# Cubic error of the linear two-bias overlay estimator

## Premises and conventions

An overlay target consists of two stacked gratings with the same pitch $P$, one in each patterned layer. Let $s$ be the lateral displacement of the upper grating relative to the lower one, measured across the lines. The signal is the asymmetry

$$A(s)=I_{+1}(s)-I_{-1}(s),$$

the difference between the intensities diffracted into the orders $+1$ and $-1$.

Two pads are printed side by side. Their designed displacements, called biases, are $+d$ and $-d$ with $d>0$. The overlay error $v$ (often written OV) adds to both, so the total displacements are $v+d$ and $v-d$. The two readings are

$$A_+=A(v+d),\qquad A_-=A(v-d).$$

An estimate of the overlay is written $\hat v$, and its error is defined as

$$\varepsilon=\hat v-v .$$

A positive $\varepsilon$ therefore means that the estimate lies above the true value.

Five premises fix the problem. The first four are:

1. The gratings fill the illuminated spot and are treated as infinitely long and periodic.
2. The line profiles and the illumination are mirror-symmetric about a vertical plane parallel to the lines.
3. The two pads differ in their bias alone, so one function $A(s)$ describes both.
4. The overlay and the bias satisfy $|v|<P/4$ and $0<d<P/4$.

**Stop and predict.** What do the first two premises imply about the shape of $A(s)$?

Moving the upper grating by a full pitch reproduces the stack, so $A(s+P)=A(s)$. Mirror reflection turns $s$ into $-s$ and exchanges the two diffraction orders, so $A(-s)=-A(s)$. An odd function of period $P$ has a Fourier series made of sines. The fifth premise keeps the first harmonic of that series:

$$A(s)=K\sin(qs),\qquad q=\frac{2\pi}{P},\qquad K\neq0. \tag{1}$$

The constant $K$ contains the illumination strength and the optical response of the stack. It is unknown to the estimator.

## Step 1: build the linear estimator

The linear estimator is constructed as if the signal were proportional to displacement, $A(s)=Gs$, with an unknown slope $G\neq0$. The two readings would then be

$$A_+=G(v+d),\qquad A_-=G(v-d).$$

**Stop and predict.** Which combination of the readings removes $G$ and leaves $v$?

The sum and the difference separate the two displacements:

$$A_++A_-=2Gv,\qquad A_+-A_-=2Gd.$$

Dividing the first by the second cancels $G$ and gives $v/d$. Multiplication by the known bias yields the estimator

$$\boxed{\hat v=d\,\frac{A_++A_-}{A_+-A_-}} \tag{2}$$

For a proportional signal, $\hat v=v$. The task is to find what the same formula returns when the signal follows equation (1).

## Step 2: read the estimator as a chord

Formula (2) has a geometric meaning that locates three zeros of the error before any trigonometry. Regard the reading as a function of a bias $b$, namely $A(v+b)$. The straight line through the two measured points at $b=+d$ and $b=-d$ is

$$L(b)=\frac{A_++A_-}{2}+\frac{A_+-A_-}{2d}\,b .$$

Substituting $b=d$ gives $A_+$, and substituting $b=-d$ gives $A_-$, which confirms the line. Setting $L(b_0)=0$ gives

$$b_0=-d\,\frac{A_++A_-}{A_+-A_-}=-\hat v .$$

The actual signal crosses zero at $b=-v$, where the total displacement vanishes. The estimator thus replaces the zero of the curve by the zero of a chord.

**Stop and predict.** For which overlays must these two zeros coincide?

There are three cases:

- If $v=0$, oddness gives $A_-=A(-d)=-A(d)=-A_+$. The numerator of (2) vanishes and $\hat v=0$.
- If $v=d$, then $A_-=A(0)=0$. The ratio in (2) equals $1$ and $\hat v=d$.
- If $v=-d$, then $A_+=A(0)=0$. The ratio equals $-1$ and $\hat v=-d$.

In the last two cases one measured point sits on the zero of the curve, so the chord passes through that zero. The denominators are nonzero here because $\sin(qd)\neq0$ and $\sin(2qd)\neq0$ for $0<d<P/4$. Any correct error formula must vanish at these three overlays.

## Step 3: insert the sinusoidal signal

With equation (1), the readings are

$$A_\pm=K\sin(qv\pm qd).$$

The addition theorem for the sine gives

$$A_\pm=K\left[\sin(qv)\cos(qd)\pm\cos(qv)\sin(qd)\right].$$

**Stop and predict.** Which product survives in the sum, and which in the difference?

The second product cancels in the sum, and the first cancels in the difference:

$$\frac{A_++A_-}{2}=K\sin(qv)\cos(qd),$$

$$\frac{A_+-A_-}{2}=K\cos(qv)\sin(qd).$$

Premise 4 puts $qv$ between $-\pi/2$ and $\pi/2$, and $qd$ between $0$ and $\pi/2$. Hence $\cos(qv)>0$ and $\sin(qd)>0$, so the difference is nonzero and division is allowed. Equation (2) becomes

$$\boxed{\hat v=d\,\frac{\tan(qv)}{\tan(qd)}} \tag{3}$$

The amplitude $K$ has cancelled. Within the premises, the error of the estimator depends on $v$, $d$ and $P$, with no dependence on signal strength.

## Step 4: find the sign of the error without expanding

Introduce the dimensionless variables $x=qv$ and $y=qd$, together with the function

$$T(x)=\frac{\tan x}{x},\qquad T(0)=1.$$

The value at zero is the limit of the quotient. Since $\tan x=xT(x)$ and $d/v=y/x$ for $v\neq0$, equation (3) reads

$$\hat v=v\,\frac{T(x)}{T(y)},\qquad
\varepsilon=v\left[\frac{T(x)}{T(y)}-1\right]. \tag{4}$$

Both expressions also hold at $v=0$, where each gives zero.

**Stop and predict.** Does the estimator exaggerate an overlay that is larger than the bias, or does it shrink it?

The answer follows from the slope of $T$. For $0<x<\pi/2$, the quotient rule gives

$$T'(x)=\frac{x/\cos^2x-\tan x}{x^2}
=\frac{x-\sin x\cos x}{x^2\cos^2x}
=\frac{2x-\sin 2x}{2x^2\cos^2x}.$$

Because $\sin t<t$ for every $t>0$, the numerator is positive. Thus $T$ increases strictly with $x$ on this interval. It is also even, because $\tan x$ and $x$ are both odd. Comparing $T(x)$ with $T(y)$ is therefore the same as comparing $|v|$ with $d$:

| Overlay | Ratio $T(x)/T(y)$ | Effect on the estimate |
|---|---|---|
| $0<\lvert v\rvert<d$ | below $1$ | magnitude too small |
| $\lvert v\rvert=d$ | equal to $1$ | correct |
| $\lvert v\rvert>d$ | above $1$ | magnitude too large |

Together with $v=0$, this proves that the full error has exactly three zeros in the range of premise 4: $v=0$, $v=d$ and $v=-d$.

## Step 5: expand the tangent

The leading error is defined by letting $v$ and $d$ shrink together at fixed pitch. Formally, replace $v$ by $\lambda v$ and $d$ by $\lambda d$, and let $\lambda\to0$ with $v/d$ fixed. Then $x$ and $y$ are small quantities of the same order.

The required tangent series follows from the identity

$$\frac{d}{dx}\tan x=1+\tan^2x .$$

Since the tangent is odd and analytic near zero, write

$$\tan x=a_1x+a_3x^3+a_5x^5+O(x^7).$$

The two sides of the identity are then

$$a_1+3a_3x^2+5a_5x^4+O(x^6)
=1+a_1^2x^2+2a_1a_3x^4+O(x^6).$$

Equating powers gives $a_1=1$, then $3a_3=1$, and finally $5a_5=2a_3$. Therefore

$$T(x)=1+\frac{x^2}{3}+\frac{2x^4}{15}+O(x^6). \tag{5}$$

**Stop and predict.** The numerator of (4) contributes $+x^2/3$. What does the denominator contribute at the same order?

Use $1/(1+u)=1-u+u^2+O(u^3)$ with $u=y^2/3+2y^4/15+O(y^6)$. The result is

$$\frac1{T(y)}=1-\frac{y^2}{3}
+\left(\frac19-\frac2{15}\right)y^4+O(y^6)
=1-\frac{y^2}{3}-\frac{y^4}{45}+O(y^6).$$

Multiplication by (5) gives

$$\frac{T(x)}{T(y)}=1+\frac{x^2-y^2}{3}
+\frac{6x^4-5x^2y^2-y^4}{45}+O(\lambda^6).$$

The fourth-order numerator factors:

$$6x^4-5x^2y^2-y^4=(x^2-y^2)(6x^2+y^2).$$

Insert these terms into (4) and restore $x=qv$ and $y=qd$:

$$\varepsilon=\underbrace{\frac{q^2}{3}v(v^2-d^2)}_{\varepsilon_3}
+\underbrace{\frac{q^4}{45}v(v^2-d^2)(6v^2+d^2)}_{\varepsilon_5}
+O(\lambda^7). \tag{6}$$

The prefactor $v$ supplies one further power of $\lambda$, which turns the sixth-order remainder of the ratio into a seventh-order remainder of the error. The leading error is

$$\boxed{\varepsilon_3=\frac{q^2}{3}\,v\,(v^2-d^2)
=\frac{4\pi^2}{3P^2}\,v\,(v^2-d^2)} \tag{7}$$

It is cubic in the two lengths $v$ and $d$. It vanishes at $v=0$ and $v=\pm d$, in agreement with the chord argument. The next term $\varepsilon_5$ contains the same three factors, so it preserves those zeros.

Step 5 approximates the full error by its cubic term, and the figure shows both against the overlay $v$ for a fixed pitch $P=$ 500 nm and bias $d=$ 20 nm. The two curves share the zeros at $v=0$ and $v=\pm d$ and nearly coincide between them. Beyond $|v|=d$ the full error grows faster in magnitude than the cubic term.

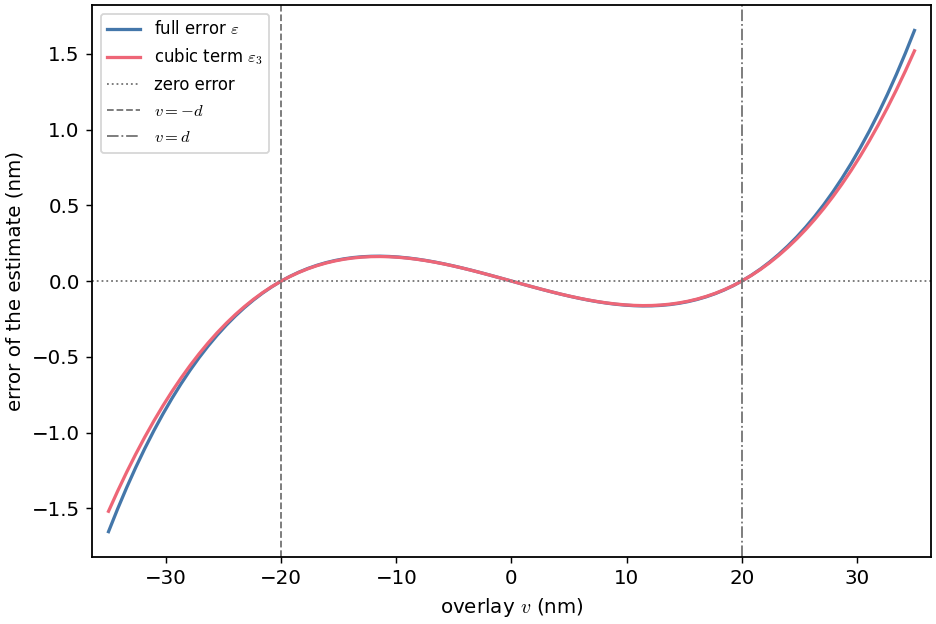

## Step 6: derive the cubic again from the signal curve

A second route shows how the curvature of the signal enters. Near zero displacement, write

$$A(s)=G(s-\kappa s^3)+O(s^5).$$

The sine series $K\sin(qs)=K(qs-q^3s^3/6)+O(s^5)$ identifies $G=Kq$ and $\kappa=q^2/6$.

**Stop and predict.** Will the cubic correction affect the numerator of (2), its denominator, or both?

The binomial expansions give

$$(v+d)^3+(v-d)^3=2v^3+6vd^2,$$

$$(v+d)^3-(v-d)^3=6v^2d+2d^3.$$

Both parts of the estimator are affected. To the order of the cubic correction,

$$A_++A_-=2Gv\left[1-\kappa(v^2+3d^2)\right],$$

$$A_+-A_-=2Gd\left[1-\kappa(3v^2+d^2)\right].$$

Taking the ratio and keeping terms of first order in $\kappa$ gives

$$\hat v=v\left[1-\kappa(v^2+3d^2)+\kappa(3v^2+d^2)\right]
=v\left[1+2\kappa(v^2-d^2)\right].$$

With $\kappa=q^2/6$, the error is again equation (7). For $v>0$ and $G>0$, the numerator falls through signal curvature, which lowers the estimate. The denominator also falls, which raises it. The two effects cancel at $|v|=d$.

## Step 7: bound the cubic between its zeros

**Stop and predict.** The cubic vanishes at $v=0$ and at $v=d$. Is its largest magnitude between them at the midpoint?

Differentiate (7) with respect to $v$ at fixed $d$:

$$\frac{d\varepsilon_3}{dv}=\frac{q^2}{3}(3v^2-d^2).$$

The derivative vanishes at $v=\pm d/\sqrt3$, which is not the midpoint. Substitution of $v=d/\sqrt3$ gives

$$\varepsilon_3=\frac{q^2}{3}\,\frac{d}{\sqrt3}\left(\frac{d^2}{3}-d^2\right)
=-\frac{2q^2d^3}{9\sqrt3}.$$

The other stationary point has the opposite sign by oddness. Since $\varepsilon_3$ is zero at both ends of $-d\le v\le d$, these stationary values bound it there:

$$|\varepsilon_3|\le\frac{2q^2d^3}{9\sqrt3}\qquad(|v|\le d).$$

Outside this interval, $|\varepsilon_3|$ grows with $|v|$, because $3v^2-d^2$ is positive for $|v|>d$.

## Step 8: undo the error within the sinusoidal model

Equation (3) can be solved for the true overlay:

$$\tan(qv)=\frac{\hat v}{d}\tan(qd).$$

**Stop and predict.** Which branch of the inverse tangent is required?

Premise 4 gives $|qv|<\pi/2$, the range of the principal branch. Hence

$$v=\frac1q\arctan\!\left[\frac{\hat v}{d}\tan(qd)\right]
=\frac1q\arctan\!\left[\frac{A_++A_-}{A_+-A_-}\tan(qd)\right]. \tag{8}$$

This inversion uses the same two readings as the linear estimator. It additionally uses the pitch and the sinusoidal premise.

## Numerical illustration

Take a model target with pitch $P=$ 500 nm, bias $d=$ 20 nm and true overlay $v=$ 40 nm. Its signal follows equation (1).

**Stop and predict.** Will the linear estimate lie above or below the true overlay?

Here $v>d$, so Step 4 predicts an estimate that is too large. The wave number is $q=$ 0.01257 nm⁻¹, which gives $qv=$ 0.5027 and $qd=$ 0.2513. Both lie below $\pi/2$, as premise 4 requires.

The total displacements are 60 nm and 20 nm. The normalized readings follow from equation (1):

$A_+/K=$ 0.6845 and $A_-/K=$ 0.2487.

Equation (2) then gives the linear estimate, and equations (6) and (7) resolve its error:

| Quantity | Value in nm |
|---|---|
| Linear estimate $\hat v$ | 42.82 |
| Full error $\varepsilon=\hat v-v$ | 2.82 |
| Cubic term $\varepsilon_3$ | 2.53 |
| Fifth-order term $\varepsilon_5$ | 0.266 |
| Remainder $\varepsilon-\varepsilon_3-\varepsilon_5$ | 0.030 |

The error is positive, as predicted. The cubic term supplies 89.5 percent of it, and adding the fifth-order term raises this share to 98.9 percent. Inserting the linear estimate into equation (8) returns $v=$ 40.00 nm, the overlay from which the readings were calculated.